Dear colleague,

When the difference between the interaction energies of two levels varies as $r^{-s}$ with the distance $r$ of a perturber, with $s>3$ and a coefficient of one sign, the power $s$ fixes two numbers that you can extract from a pressure-broadened line without knowing the strength of the interaction. They are the magnitude of the ratio of shift to width and the temperature exponent of the width. I derive both from five premises and then evaluate them for a model of CO$_2$ in N$_2$ with a quadrupole--quadrupole interaction.

\paragraph{Conventions and premises.}
The absorber has a lower level 1 and an upper level 2, with the unperturbed angular frequency $\omega_0=(E_2-E_1)/\hbar$. The width $\gamma$ is the half width at half maximum (HWHM). The shift $\delta$ is the displacement of the line centre, counted positive towards higher frequency. Both are angular frequencies; divide them by $2\pi c$ to obtain your wavenumbers. The results hold under the following premises.

\begin{enumerate}
\item The line is isolated and the collisions are adiabatic. A perturber displaces the levels by $V_1(r)$ and $V_2(r)$, causes no transitions and leaves the transition dipole unchanged. The level-difference potential is
\begin{equation}
\Delta V(r)=V_2(r)-V_1(r)=\frac{C}{r^{s}},\qquad s>2,
\label{eq:pot}
\end{equation}
where $C$ is a real, nonzero constant, independent of speed and temperature. I write $\epsilon=\pm1$ for its sign.

\item The relative motion is classical and follows a straight line at constant speed $v$. With the impact parameter $b$, and with time counted from closest approach, $r^2=b^2+v^2t^2$.

\item Each collision counts as an instantaneous jump of the phase of the dipole, by the amount accumulated over the whole passage. This is the impact premise: the duration of a collision is taken to be short compared with $1/\gamma$, $1/|\delta|$ and the reciprocal detuning $1/|\omega-\omega_0|$.

\item The absorber is dilute in an ideal gas of perturbers with pressure $P$, temperature $T$ and number density $n=P/k_BT$. Collisions are independent events of a Poisson process. Whatever its earlier collisions were, the absorber meets the Maxwell distribution of relative speeds,
\begin{equation}
f(v)=\frac{4}{\sqrt{\pi}}\,\frac{v^2}{v_0^3}\,e^{-v^2/v_0^2},\qquad
v_0=\sqrt{\frac{2k_BT}{\mu}},
\label{eq:maxwell}
\end{equation}
where $\mu$ is the reduced mass of the pair.

\item The light is weak enough for linear response, and the profile is the collisional one, with Doppler shifts and radiative damping left out.
\end{enumerate}

\paragraph{From phase jumps to a Lorentzian.}
By the first premise, the amplitude of each level keeps its modulus and acquires a phase equal to the time integral of its energy divided by $-\hbar$. The oscillating dipole is proportional to the upper amplitude times the complex conjugate of the lower one. It therefore evolves as $\exp[-i\omega_0t-i\varphi(t)]$, where $\varphi(t)$ is the integral of $\Delta V/\hbar$ from $0$ to $t$, summed over perturbers. Its normalised autocorrelation function is $e^{-i\omega_0t}\Phi(t)$, with $\Phi(t)=\langle e^{-i\varphi(t)}\rangle$ averaged over collision histories.

The process is stationary, so $\Phi(-t)=\Phi(t)^*$, and the Wiener--Khinchin theorem gives the profile of unit area as
\begin{equation}
I(\omega)=\frac{1}{\pi}\,\mathrm{Re}\int_0^\infty e^{i(\omega-\omega_0)t}\,\Phi(t)\,dt .
\label{eq:profile}
\end{equation}

By the third premise, $\varphi(t)$ is the sum of the jumps $\eta(b,v)$ of all collisions between $0$ and $t$. Sort the collisions into narrow classes of $b$ and $v$. The rate of one class is the flux of perturbers times the area of a ring,
\begin{equation}
d\nu=n\,v f(v)\,dv\;2\pi b\,db .
\label{eq:rate}
\end{equation}
To keep the total rate finite I admit impact parameters up to a bound $b_{\max}$, which I shall send to infinity where the limit exists.

For a class with rate $\nu_j$ and jump $\eta_j$, the number $k$ of collisions in the time $t$ has a Poisson distribution of mean $\nu_jt$. These collisions multiply the dipole by $e^{-ik\eta_j}$, and the average of this factor is an exponential series:
\begin{equation}
\sum_{k=0}^{\infty}e^{-\nu_jt}\,\frac{(\nu_jt)^k}{k!}\,e^{-ik\eta_j}
=\exp\!\left[-\nu_jt\left(1-e^{-i\eta_j}\right)\right].
\label{eq:poisson}
\end{equation}
The classes are independent, so their averages multiply and the exponents add. With the rates (\ref{eq:rate}) the sum becomes an integral, and for $t\ge0$ we have $\Phi(t)=\exp[-(\gamma+i\delta)t]$, where
\begin{equation}
\gamma+i\delta=n\int_0^\infty v f(v)\,\sigma(v)\,dv,\qquad
\sigma(v)=\int_0^{b_{\max}}2\pi b\left[1-e^{-i\eta(b,v)}\right]db .
\label{eq:impact}
\end{equation}

Inserting this $\Phi$ in (\ref{eq:profile}) gives the real part of $1/\{\pi[\gamma-i(\omega-\omega_0-\delta)]\}$, that is,
\begin{equation}
I(\omega)=\frac{1}{\pi}\,\frac{\gamma}{(\omega-\omega_0-\delta)^2+\gamma^2}.
\label{eq:lorentz}
\end{equation}
The maximum lies at $\omega_0+\delta$, and the profile falls to half of it at a distance $\gamma$ on either side. The two constants in (\ref{eq:impact}) are thus the HWHM and the shift as I defined them. Writing $\sigma=\sigma'+i\sigma''$, you see that the broadening cross section $\sigma'$ weights each ring with $1-\cos\eta$, and the shift cross section $\sigma''$ weights it with $\sin\eta$.

\paragraph{The phase of one passage.}
Integrate (\ref{eq:pot}) along the straight path and substitute $vt=by$:
\begin{equation}
\eta(b,v)=\frac{C}{\hbar}\int_{-\infty}^{\infty}\frac{dt}{(b^2+v^2t^2)^{s/2}}
=\frac{a_s\,C}{\hbar v\,b^{s-1}},\qquad
a_s=\int_{-\infty}^{\infty}\frac{dy}{(1+y^2)^{s/2}} .
\label{eq:eta}
\end{equation}
The integrand of $a_s$ is even. On the positive half axis the substitution $w=1/(1+y^2)$ turns it into Euler's beta integral,
\begin{equation}
a_s=\int_0^1 w^{(s-3)/2}(1-w)^{-1/2}\,dw
=\sqrt{\pi}\;\frac{\Gamma\!\left(\frac{s-1}{2}\right)}{\Gamma\!\left(\frac{s}{2}\right)} .
\label{eq:as}
\end{equation}
Define the Weisskopf radius $b_W$ as the impact parameter at which $|\eta|$ is one radian. Then
\begin{equation}
b_W(v)=\left(\frac{a_s|C|}{\hbar v}\right)^{1/(s-1)},\qquad
\eta=\epsilon\left(\frac{b_W}{b}\right)^{s-1}.
\label{eq:bw}
\end{equation}
The magnitude of the potential and the speed now enter the phase through the single length $b_W$.

\paragraph{The integral over impact parameters.}
Take $x=|\eta|$ as the variable of integration and abbreviate
\begin{equation}
p=\frac{2}{s-1}.
\label{eq:p}
\end{equation}
From (\ref{eq:bw}), $b^2=b_W^2x^{-p}$, so that $2\pi b\,db=-\pi b_W^2\,p\,x^{-p-1}dx$. As $b$ runs from zero to infinity, $x$ runs from infinity to zero, and reversing the limits removes the minus sign. The cosine is even and the sine is odd, so for $b_{\max}\to\infty$
\begin{equation}
\sigma=\pi b_W^2\left[A(p)+i\epsilon B(p)\right],
\label{eq:sigma}
\end{equation}
with the pure numbers
\begin{equation}
A(p)=p\int_0^\infty\frac{1-\cos x}{x^{p+1}}\,dx,\qquad
B(p)=p\int_0^\infty\frac{\sin x}{x^{p+1}}\,dx .
\label{eq:ABdef}
\end{equation}

At large $x$, which means close collisions, both integrands are bounded in modulus by $2x^{-p-1}$, and this is integrable because $p>0$. At small $x$, which means distant collisions, the first integrand behaves as $x^{1-p}/2$ and the second as $x^{-p}$. Hence $A$ converges for $p<2$, or $s>2$, whereas $B$ requires $p<1$, or $s>3$. In these ranges the convergence is absolute.

To evaluate the two integrals, represent the power by Euler's integral for the gamma function,
\begin{equation}
\frac{1}{x^{p+1}}=\frac{1}{\Gamma(p+1)}\int_0^\infty u^{p}e^{-ux}\,du .
\label{eq:euler}
\end{equation}
Absolute convergence allows us, by Fubini's theorem, to integrate over $x$ first. The real and imaginary parts of $\int_0^\infty e^{-(u-i)x}dx=(u+i)/(1+u^2)$, together with $\int_0^\infty e^{-ux}dx=1/u$, give
\begin{equation}
\int_0^\infty(1-\cos x)\,e^{-ux}\,dx=\frac{1}{u(1+u^2)},\qquad
\int_0^\infty\sin x\;e^{-ux}\,dx=\frac{1}{1+u^2}.
\label{eq:laplace}
\end{equation}
Since $p/\Gamma(p+1)=1/\Gamma(p)$, we are left with
\begin{equation}
A(p)=\frac{1}{\Gamma(p)}\int_0^\infty\frac{u^{p-1}}{1+u^2}\,du,\qquad
B(p)=\frac{1}{\Gamma(p)}\int_0^\infty\frac{u^{p}}{1+u^2}\,du .
\label{eq:ABu}
\end{equation}
Both have the same form. The substitution $w=1/(1+u^2)$ again produces a beta integral, and the reflection formula $\Gamma(z)\Gamma(1-z)=\pi/\sin\pi z$ reduces it to
\begin{equation}
\int_0^\infty\frac{u^{q-1}}{1+u^2}\,du
=\frac12\,\Gamma\!\left(\frac q2\right)\Gamma\!\left(1-\frac q2\right)
=\frac{\pi}{2\sin(\pi q/2)},\qquad 0<q<2 .
\label{eq:reflect}
\end{equation}
Put $q=p$ for $A$ and $q=p+1$ for $B$. In the second case the sine becomes $\cos(\pi p/2)$, and therefore
\begin{equation}
A(p)=\frac{\pi}{2\,\Gamma(p)\sin(\pi p/2)},\qquad
B(p)=\frac{\pi}{2\,\Gamma(p)\cos(\pi p/2)} .
\label{eq:AB}
\end{equation}

\paragraph{The shift-to-width ratio.}
Equations (\ref{eq:sigma}) and (\ref{eq:AB}) give $\sigma''/\sigma'=\epsilon\tan(\pi p/2)$. This ratio is the same at every speed, so it can be taken out of the speed average in (\ref{eq:impact}). The result is the Lindholm--Foley ratio,
\begin{equation}
\frac{\delta}{\gamma}=\epsilon\,\tan\frac{\pi}{s-1},\qquad s>3 .
\label{eq:ratio}
\end{equation}
It is independent of pressure, temperature, reduced mass and $|C|$. The tangent is positive in this range, so the line moves to higher frequency when the perturber raises the upper level relative to the lower one. If you quote the full width $2\gamma$, the ratio of shift to width is half of (\ref{eq:ratio}).

At $s=3$ the width has a finite limit, with $A(1)=\pi/2$, but the shift depends on the bound $b_{\max}$. With $x_m=(b_W/b_{\max})^2$,
\begin{equation}
\sigma''=\epsilon\,\pi b_W^2\int_{x_m}^\infty\frac{\sin x}{x^2}\,dx
=\epsilon\,\pi b_W^2\left[2\ln\frac{b_{\max}}{b_W}+O(1)\right]
\label{eq:log}
\end{equation}
for large $b_{\max}$, because the integrand behaves as $1/x$ at small $x$. The pole of the tangent at $s=3$ corresponds to this logarithmic divergence. For $2<s\le3$ the formulas below refer to the limit of the width, and they assign no value to the shift.

\paragraph{The temperature exponent.}
By (\ref{eq:bw}) and (\ref{eq:p}), $b_W^2$ varies as $v^{-p}$. Let $b_0=b_W(v_0)$ and $y=v/v_0$, so that $v\,b_W^2=v_0b_0^2\,y^{1-p}$. The average over (\ref{eq:maxwell}) follows from the substitution $z=y^2$:
\begin{equation}
\langle y^{1-p}\rangle=\frac{4}{\sqrt\pi}\int_0^\infty y^{3-p}e^{-y^2}dy
=\frac{2}{\sqrt\pi}\,\Gamma\!\left(2-\frac p2\right).
\label{eq:moment}
\end{equation}
Combining this with (\ref{eq:impact}) and (\ref{eq:sigma}), we obtain the width
\begin{equation}
\gamma=2\sqrt\pi\;\Gamma\!\left(2-\frac p2\right)A(p)\;n\,v_0\,b_0^2 .
\label{eq:width}
\end{equation}
With $n$, $v_0$ and $b_0$ written out, it reads
\begin{equation}
\gamma=2\sqrt\pi\;\Gamma\!\left(2-\frac p2\right)A(p)\,
\frac{P}{k_BT}\left(\frac{a_s|C|}{\hbar}\right)^{p}
\left(\frac{2k_BT}{\mu}\right)^{(1-p)/2}.
\label{eq:widthT}
\end{equation}
At fixed pressure the density contributes $T^{-1}$, the speed $T^{1/2}$ and the cross section $T^{-p/2}$. The product is $T^{-(1+p)/2}$, and so, for any reference temperature $T_0$,
\begin{equation}
\gamma(T)=\gamma(T_0)\left(\frac{T_0}{T}\right)^{N},\qquad
N=\frac{1+p}{2}=\frac{s+1}{2(s-1)} .
\label{eq:N}
\end{equation}
For $s>3$ the shift follows the same power, by (\ref{eq:ratio}). If you heat a sealed cell of fixed volume, the density is constant and the factor $T^{-1}$ drops out; the width then varies as $T^{1-N}$.

Eliminating $s$ through $p=2N-1$ gives a relation between the two observables,
\begin{equation}
\frac{|\delta|}{\gamma}=\tan\!\left[\pi\left(N-\frac12\right)\right]=-\cot\pi N,
\qquad \frac12<N<1,
\label{eq:link}
\end{equation}
with which you can test the premises without knowing either $C$ or $s$.

Equation (\ref{eq:width}) also expresses the impact premise in terms of the density. Define the duration of a collision as $\tau=b_0/v_0$. Then
\begin{equation}
\gamma\tau=2\sqrt\pi\;\Gamma\!\left(2-\frac p2\right)A(p)\;n\,b_0^3,
\label{eq:duration}
\end{equation}
so at a given $s$ the requirement $\gamma\tau\ll1$ is a requirement that a volume $b_0^3$ contain few perturbers on average.

\paragraph{Hard spheres.}
By a hard sphere of collision diameter $d$ I mean a perturber that randomises the phase when $b<d$ and leaves it unchanged when $b>d$. The factor $e^{-i\eta}$ then averages to zero inside $d$ and equals one outside, so (\ref{eq:impact}) gives $\sigma=\pi d^2$. With the mean speed $2v_0/\sqrt\pi$,
\begin{equation}
\gamma=2\sqrt\pi\,n\,v_0\,d^2,\qquad \delta=0,\qquad N=\frac12 .
\label{eq:hard}
\end{equation}
The power law reaches the same result as $s\to\infty$. Write $C=Ud^s$ with a fixed energy $U$, so that $b_W=d\,(a_s|U|d/\hbar v)^{1/(s-1)}$. Stirling's formula gives $a_s\sim\sqrt{2\pi/s}$, and hence $b_W\to d$ at every speed. At the same time $p\to0$ and $p\,\Gamma(p)\to1$, so (\ref{eq:AB}) yields $A\to1$ and $B\to0$.

The ratio $|\delta|/\gamma$ of (\ref{eq:ratio}) and the exponent $N$ of (\ref{eq:N}) are plotted against the power $s$, the only parameter on which they depend. The ratio rises steeply towards its pole at $s=3$ and falls towards zero at large $s$, whereas $N$ varies much less and approaches the hard-sphere value $1/2$ from above. At $s=5$, the quadrupole--quadrupole case that I use below, you read $|\delta|/\gamma=1$ and $N=3/4$.

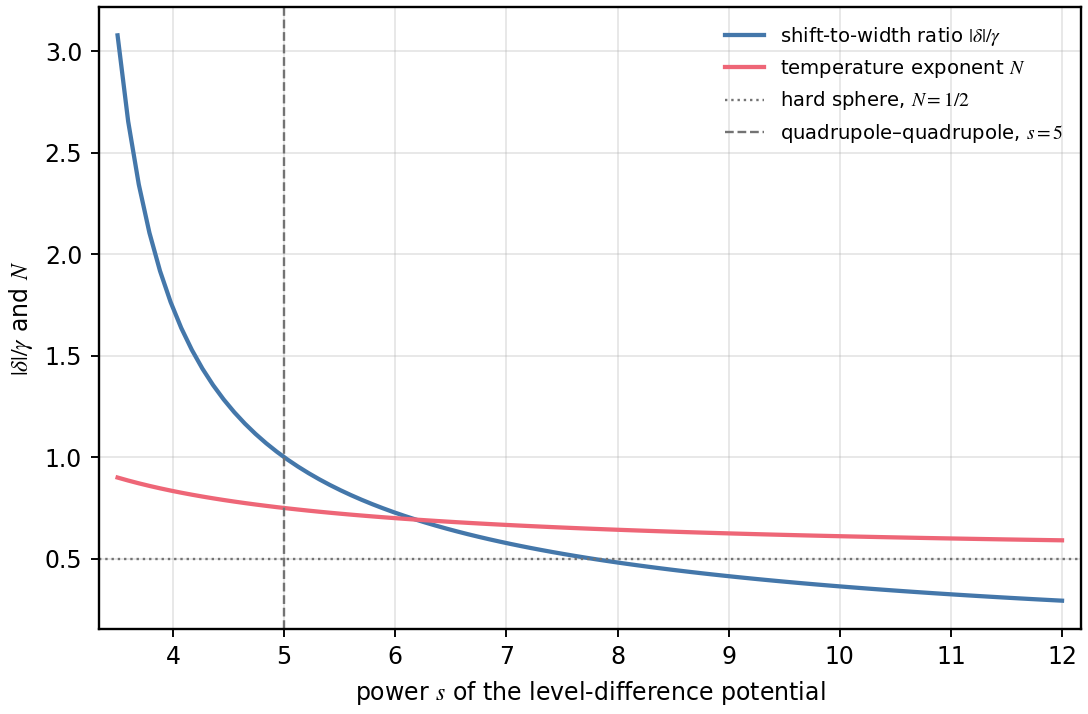

Equations (\ref{eq:as}), (\ref{eq:AB}), (\ref{eq:ratio}) and (\ref{eq:N}) give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$s$ & $p$ & $a_s$ & $A(p)$ & $|\delta|/\gamma$ & $N$ \\
\hline
3 & $1$ & $2$ & 1.57 & divergent & $1$ \\
4 & $2/3$ & $\pi/2$ & 1.34 & $\sqrt3$ & $5/6$ \\
5 & $1/2$ & $4/3$ & 1.25 & $1$ & $3/4$ \\
6 & $2/5$ & $3\pi/8$ & 1.20 & 0.727 & $7/10$ \\
hard sphere & $0$ & -- & $1$ & $0$ & $1/2$ \\
\hline
\end{tabular}
\end{center}

\paragraph{A coefficient that differs between collisions.}
In the electrostatic multipole expansion, the interaction of moments of ranks $\ell$ and $\ell'$ on two non-overlapping molecules varies as $r^{-(\ell+\ell'+1)}$, with a factor that depends on orientation. Level shifts of first order in a quadrupole--quadrupole interaction therefore have $s=5$.

To admit such a factor, replace (\ref{eq:pot}) by $\Delta V=g/r^s$. Let $g$ depend on the direction of the line joining the molecules and on internal variables that stay fixed during a passage. For given directions of the impact-parameter vector and the velocity, the direction of that line is a function of $y=vt/b$. Equation (\ref{eq:eta}) then keeps its form, with the effective coefficient
\begin{equation}
C=\frac{1}{a_s}\int_{-\infty}^{\infty}\frac{g(y)\,dy}{(1+y^2)^{s/2}} .
\label{eq:Ceff}
\end{equation}
Suppose that the distribution of this $C$ over collisions is independent of $b$, $v$ and $T$, and that $\langle|C|^p\rangle$ is finite and nonzero. The value of $C$ becomes one more label of the Poisson classes, and (\ref{eq:sigma}) is to be averaged over it. Because $b_W^2$ is proportional to $|C|^p$, the width contains $\langle|C|^p\rangle$ and the shift contains $\langle\epsilon|C|^p\rangle$. The exponent (\ref{eq:N}) is unchanged, while for $s>3$
\begin{equation}
\frac{\delta}{\gamma}=\frac{\langle\epsilon\,|C|^p\rangle}{\langle|C|^p\rangle}\,\tan\frac{\pi}{s-1}.
\label{eq:mixed}
\end{equation}
The prefactor lies between $-1$ and $1$. The Lindholm--Foley value is thus an upper bound on $|\delta|/\gamma$ in this wider model. The bound is reached, and (\ref{eq:link}) holds, when all collisions shift the phase in the same direction.

\paragraph{A model of CO$_2$ in N$_2$.}
Take a process gas consisting of a trace of CO$_2$, of mass 44 amu, in N$_2$, of mass 28 amu, at $P=100$ kPa and $T_0=300$ K. I assume a quadrupole--quadrupole level-difference potential, $s=5$, with a single assumed coefficient $C=+0.02\ \mathrm{meV\,nm^5}$. The numbers that follow belong to this model and are not properties of the real mixture.

With $p=1/2$, $a_5=4/3$ and $A=B=\sqrt{\pi/2}$, equations (\ref{eq:bw}), (\ref{eq:ratio}) and (\ref{eq:width}) become
\begin{equation}
b_0=\left(\frac{4C}{3\hbar v_0}\right)^{1/4},\qquad
\gamma=\delta=\sqrt2\,\pi\,\Gamma\!\left(\frac74\right)n\,v_0\,b_0^2 .
\label{eq:five}
\end{equation}
The reduced mass is 17.1 amu, which gives $v_0=540\ \mathrm{m\,s^{-1}}$ and $b_0=0.523$ nm. The density is $n=0.0241\ \mathrm{nm^{-3}}$. The width is then $\gamma=14.6\ \mathrm{ns^{-1}}$, or in wavenumbers
\begin{equation}
\frac{\gamma}{2\pi c}=\frac{\delta}{2\pi c}=0.0774\ \mathrm{cm^{-1}} .
\label{eq:number}
\end{equation}
The collision duration is $\tau=0.969$ ps, so $\gamma\tau=0.0141$, which is small as the impact premise requires. The model line is displaced to higher frequency by one half width. If instead the coefficient took the values $+C$ and $-C$ with equal probability, the width would be the same and, by (\ref{eq:mixed}), the shift would vanish.

In both cases the temperature exponent is $N=3/4$. If you heat the model gas from 300 K to 600 K at the same pressure, its width is multiplied by $(T_0/T)^{3/4}=0.595$, and the HWHM falls from 0.0774 $\mathrm{cm^{-1}}$ to 0.0460 $\mathrm{cm^{-1}}$.